\section*{Response of a one-fluid model of air}

\subsection*{Mixing rules}

Take a classical, homogeneous mixture of $N$ spherical particles at number density $\rho$ and temperature $T$, with mole fractions $x_i$. Pair averages are written $\langle f_{ij}\rangle=\sum_{i,j}x_ix_jf_{ij}$, so the unlike pair of a binary has weight $2x_1x_2$. The potential is pairwise additive, with a hard core and an attractive tail:
\begin{equation}
u_{ij}(r)=\begin{cases}\infty, & r<\sigma_{ij},\\ -\epsilon_{ij}(\sigma_{ij}/r)^6, & r\ge\sigma_{ij}.\end{cases}
\end{equation}
Define $b_{ij}=2\pi\sigma_{ij}^3/3$ and $a_{ij}=\epsilon_{ij}b_{ij}$.

One-fluid premise: all radial distribution functions are the same function of reduced distance, $g_{ij}(r)=g(r/\sigma_{ij})$. Here $g$ belongs to a pure fluid with parameters $\sigma_x,\epsilon_x$ at the same $\rho$ and $T$. With $y=r/\sigma_{ij}$ and $J=\int_1^\infty g(y)\,y^{-4}\,dy$, the energy and virial equations give the configurational energy and the pressure:
\begin{equation}\label{eq:U}
\frac UN=2\pi\rho\left\langle\int_{\sigma_{ij}}^\infty u_{ij}\,g_{ij}\,r^2\,dr\right\rangle=-3\rho\langle a_{ij}\rangle J,
\end{equation}
\begin{equation}
P=\rho k_BT\left[1+\rho\langle b_{ij}\rangle g(1^+)\right]-6\rho^2\langle a_{ij}\rangle J .
\end{equation}
The pure fluid obeys the same equations with $b=2\pi\sigma_x^3/3$ and $a=\epsilon_xb$ in place of the averages. Matching the energy gives $a=\langle a_{ij}\rangle$, which also matches the tail term of the pressure. The contact term then gives $b=\langle b_{ij}\rangle$. So $a$ and $b$ are quadratic in composition. These are the van der Waals one-fluid rules:
\begin{equation}\label{eq:rules}
\sigma_x^3=\sum_{i,j}x_ix_j\sigma_{ij}^3,\qquad
\epsilon_x\sigma_x^3=\sum_{i,j}x_ix_j\epsilon_{ij}\sigma_{ij}^3 .
\end{equation}

For the pure fluid assume the residual free energy per particle $-k_BT\ln(1-b\rho)-a\rho$, with $b\rho<1$. Its energy is Eq.~\eqref{eq:U} with $g=1$, $J=1/3$. The density derivative gives the pressure, and $\partial P/\partial\rho=\partial^2P/\partial\rho^2=0$ at fixed composition defines the pseudo-critical point:
\begin{equation}\label{eq:eos}
P=\frac{\rho k_BT}{1-b\rho}-a\rho^2,\qquad k_BT_c=\frac{8a}{27b},\qquad P_c=\frac{a}{27b^2}.
\end{equation}

\subsection*{Question}

Model air as nitrogen (1) and oxygen (2) with $x_2=0.21$, at $T=300$~K and $\rho=6$~nm$^{-3}$. The assumed like-pair parameters are $\sigma_1=0.31$~nm, $\sigma_2=0.29$~nm, $\epsilon_1/k_B=420$~K and $\epsilon_2/k_B=520$~K. For the unlike pair assume
\begin{equation}
\sigma_{12}=\tfrac12(\sigma_1+\sigma_2),\qquad \epsilon_{12}=(1-\kappa)\sqrt{\epsilon_1\epsilon_2},
\end{equation}
with $\kappa=0$ at the start, so that $\epsilon_{12}/k_B=467$~K. All numbers below belong to this model. Equations~\eqref{eq:rules} and \eqref{eq:eos} give $\sigma_x=0.3059$~nm, $\epsilon_x/k_B=439$~K, $T_c=130$~K, $P_c=3.74$~MPa and $P=25.7$~MPa.

Predict the response of $T_c$, $P_c$ and $P$, at fixed $\rho$ and $T$, to each of three separate changes.
\begin{itemize}
\item[A.] The oxygen fraction rises by $\delta x=0.05$.
\item[B.] The unlike attraction weakens to $\kappa=0.02$.
\item[C.] The oxygen diameter becomes $\sigma_2(1+s)$ with $s=0.02$, at fixed well depths.
\end{itemize}
Then (D) make the well depths equal and find the effect of a size disparity at fixed mean diameter, with the one-fluid rules and with random mixing.

\subsection*{Reasoning}

Each change acts through $a$ and $b$. To first order, Eq.~\eqref{eq:eos} gives
\begin{equation}\label{eq:crit}
\frac{\delta T_c}{T_c}=\frac{\delta a}{a}-\frac{\delta b}{b},\qquad
\frac{\delta P_c}{P_c}=\frac{\delta a}{a}-2\frac{\delta b}{b},
\end{equation}
\begin{equation}\label{eq:dP}
\delta P=\rho^2\left[\frac{k_BT}{(1-b\rho)^2}\,\delta b-\delta a\right].
\end{equation}

\paragraph{A. More oxygen.} Since $\delta x_1=-\delta x$,
\begin{equation}
\delta b=2\,\delta x\sum_jx_j(b_{2j}-b_{1j}),\qquad
\delta a=2\,\delta x\sum_jx_j(a_{2j}-a_{1j}).
\end{equation}
The order $b_{11}>b_{12}>b_{22}$ makes $\delta b<0$. The values of $a_{ij}/k_B$ for the pairs 11, 12 and 22 are 26.21, 26.43 and 26.56~K\,nm$^3$, so $\delta a>0$. Both changes raise $T_c$ and $P_c$, and both lower $P$.

The deeper well of species 2 nearly offsets its smaller volume, and $\delta a/a$ is less than a tenth of $|\delta b/b|$. With $\bar\sigma=x_1\sigma_1+x_2\sigma_2$, to first order in the diameter difference, $\delta b/b=3\,\delta x\,(\sigma_2-\sigma_1)/\bar\sigma=-0.98\,\%$. Expect $T_c$ to rise by about this fraction and $P_c$ by about twice as much.

\paragraph{B. Weaker unlike attraction.} No diameter changes, so
\begin{equation}
\delta b=0,\qquad \delta a=-2x_1x_2\,a_{12}\,\kappa ,
\end{equation}
with $a_{12}$ taken at $\kappa=0$. Unlike pairs supply the share $2x_1x_2a_{12}/a=0.333$ of $a$. Hence $T_c$ and $P_c$ fall by the same fraction, about $\kappa/3$, and $P$ rises by $\rho^2|\delta a|$. All three are linear in $\kappa$, so the first-order result equals the full one.

\paragraph{C. Larger oxygen core.} Now $\delta\sigma_{22}=s\sigma_2$ and $\delta\sigma_{12}=s\sigma_2/2$. To first order in $s$,
\begin{equation}
\delta b=3s(w_{12}+w_{22}),\qquad w_{12}=x_1x_2b_{12}\frac{\sigma_2}{\sigma_{12}},\qquad w_{22}=x_2^2b_{22},
\end{equation}
\begin{equation}
\delta a=\epsilon_*\,\delta b,\qquad \epsilon_*=\frac{w_{12}\epsilon_{12}+w_{22}\epsilon_2}{w_{12}+w_{22}} .
\end{equation}
A larger core also lengthens the reach of the tail, so $a$ grows with $b$. Equation~\eqref{eq:crit} becomes
\begin{equation}
\frac{\delta T_c}{T_c}=\left(\frac{\epsilon_*}{\epsilon_x}-1\right)\frac{\delta b}{b},\qquad
\frac{\delta P_c}{P_c}=\left(\frac{\epsilon_*}{\epsilon_x}-2\right)\frac{\delta b}{b}.
\end{equation}
The mean $\epsilon_*$ lies between $\epsilon_{12}$ and $\epsilon_2$, and both lie between $\epsilon_x$ and $2\epsilon_x$. So $T_c$ rises and $P_c$ falls. With $\epsilon_*/k_B=478$~K and $\delta b/b=1.13\,\%$, the fractional shift of $T_c$ is about a tenth of that of $P_c$ in size.

By Eq.~\eqref{eq:dP}, $P$ rises if $T/(1-b\rho)^2$ exceeds $\epsilon_*/k_B$. Here it is 732~K, so $P$ rises. Since $k_BT<\epsilon_*$, the first-order response changes sign at
\begin{equation}
\rho_0=\frac1b\left(1-\sqrt{\frac{k_BT}{\epsilon_*}}\right)=3.46\ \mathrm{nm}^{-3}.
\end{equation}
Below $\rho_0$ the added attraction outweighs the added excluded volume.

\subsection*{Calculation}

The table lists relative changes in per cent. ``Linear'' uses Eqs.~\eqref{eq:crit} and \eqref{eq:dP}; ``full'' re-evaluates Eqs.~\eqref{eq:rules} and \eqref{eq:eos} after the change.

\begin{center}
\begin{tabular}{llrrr}
\hline
Change & Method & $\delta T_c/T_c$ & $\delta P_c/P_c$ & $\delta P/P$\\
\hline
A & linear & $1.039$ & $2.001$ & $-0.854$\\
 & full & $1.047$ & $2.026$ & $-0.848$\\
B & linear & $-0.667$ & $-0.667$ & $0.339$\\
 & full & $-0.667$ & $-0.667$ & $0.339$\\
C & linear & $0.101$ & $-1.032$ & $0.333$\\
 & full & $0.102$ & $-1.033$ & $0.343$\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted, and each linear entry is within 5 per cent of the full one. Repeating C at $\rho=2$~nm$^{-3}$, below $\rho_0$, gives $\delta P/P=-0.043\,\%$: the sign has reversed.

The plot below follows the linear and full $\delta P/P$ for change C as the density varies, at fixed $T=300$~K, $x_2=0.21$ and $s=0.02$. The two curves stay close together and cross zero near $\rho_0=3.46$~nm$^{-3}$. At lower densities the added attraction produces a shallow dip, while at higher densities the added excluded volume wins and $\delta P/P$ climbs steeply.

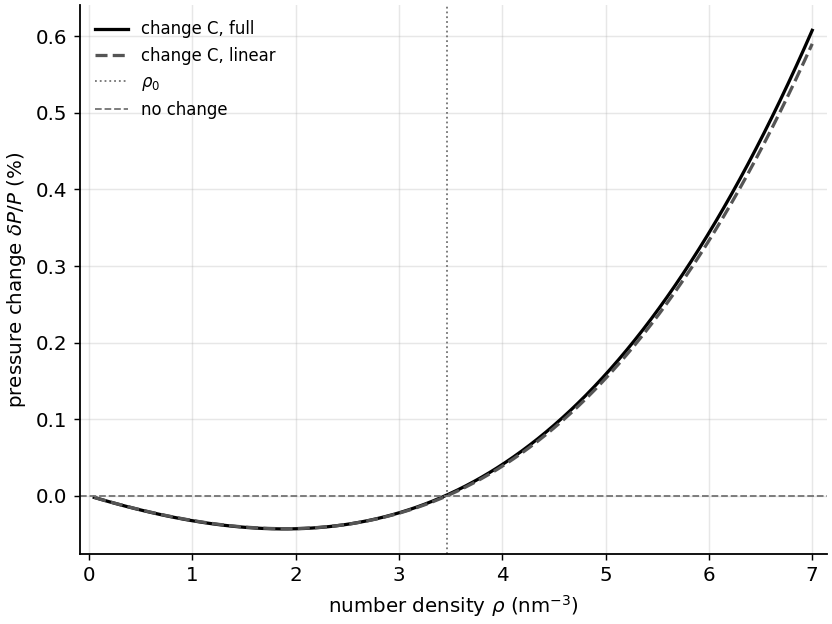

\subsection*{D. Size disparity and random mixing}

Set all $\epsilon_{ij}=\epsilon$, and write $\sigma_1=\bar\sigma(1+x_2\lambda)$, $\sigma_2=\bar\sigma(1-x_1\lambda)$. Then $\sigma_{ij}/\bar\sigma-1$ has zero mean and variance $v=x_1x_2\lambda^2/2$. The binomial expansion gives
\begin{equation}\label{eq:mom}
\langle\sigma_{ij}^n\rangle=\bar\sigma^n\left[1+\tfrac12n(n-1)\,v+O(\lambda^3)\right].
\end{equation}
There is no term linear in $\lambda$, and higher powers of $\sigma_{ij}$ respond more strongly. The one-fluid rules give $\epsilon_x=\epsilon$ and, to order $\lambda^2$, $\sigma_x^3/\bar\sigma^3=1+3v$. So $T_c$ is unchanged and $P_c$ falls by the fraction $3v$.

Random mixing assumes instead that all $g_{ij}$ are equal at the same $r$. The energy is then that of a pure fluid with potential $\langle u_{ij}(r)\rangle$. With hard cores this potential has the largest diameter present, however dilute that species is. For a comparison with soft cores, apply both prescriptions to the Lennard-Jones form $4\epsilon_{ij}[(\sigma_{ij}/r)^{12}-(\sigma_{ij}/r)^6]$. Its average has the same form, with
\begin{equation}
\epsilon_R\sigma_R^6=\langle\epsilon_{ij}\sigma_{ij}^6\rangle,\qquad
\epsilon_R\sigma_R^{12}=\langle\epsilon_{ij}\sigma_{ij}^{12}\rangle .
\end{equation}
For equal depths, Eq.~\eqref{eq:mom} gives, to order $\lambda^2$,
\begin{equation}
\frac{\sigma_R^3}{\bar\sigma^3}=1+\frac{51}{2}v,\qquad \frac{\epsilon_R}{\epsilon}=1-36v .
\end{equation}
The volume shift is $17/2$ times the one-fluid shift, and the well becomes shallower. The model diameters correspond to $\lambda=0.0654$ and give these changes in per cent:

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $\sigma_x^3/\bar\sigma^3-1$ & $\sigma_R^3/\bar\sigma^3-1$ & $\epsilon_R/\epsilon-1$\\
\hline
order $\lambda^2$ & $0.106$ & $0.905$ & $-1.277$\\
full & $0.106$ & $0.838$ & $-1.145$\\
\hline
\end{tabular}
\end{center}

The second virial coefficient decides between the two, because it needs no premise about $g_{ij}$. For equal depths, rescaling $r$ in each pair integral gives
\begin{equation}
B=\left\langle2\pi\int_0^\infty\left(1-e^{-u_{ij}/k_BT}\right)r^2\,dr\right\rangle=\langle\sigma_{ij}^3\rangle\,B^*(k_BT/\epsilon),
\end{equation}
where $B^*$ is the coefficient for unit diameter. This is the one-fluid value $\sigma_x^3B^*$ at any $\lambda$. The Boyle temperature, at which $B=0$, is therefore independent of the disparity. Random mixing gives $\sigma_R^3B^*(k_BT/\epsilon_R)$ and lowers that temperature by 1.14\,\%, so it overstates the effect of unequal sizes.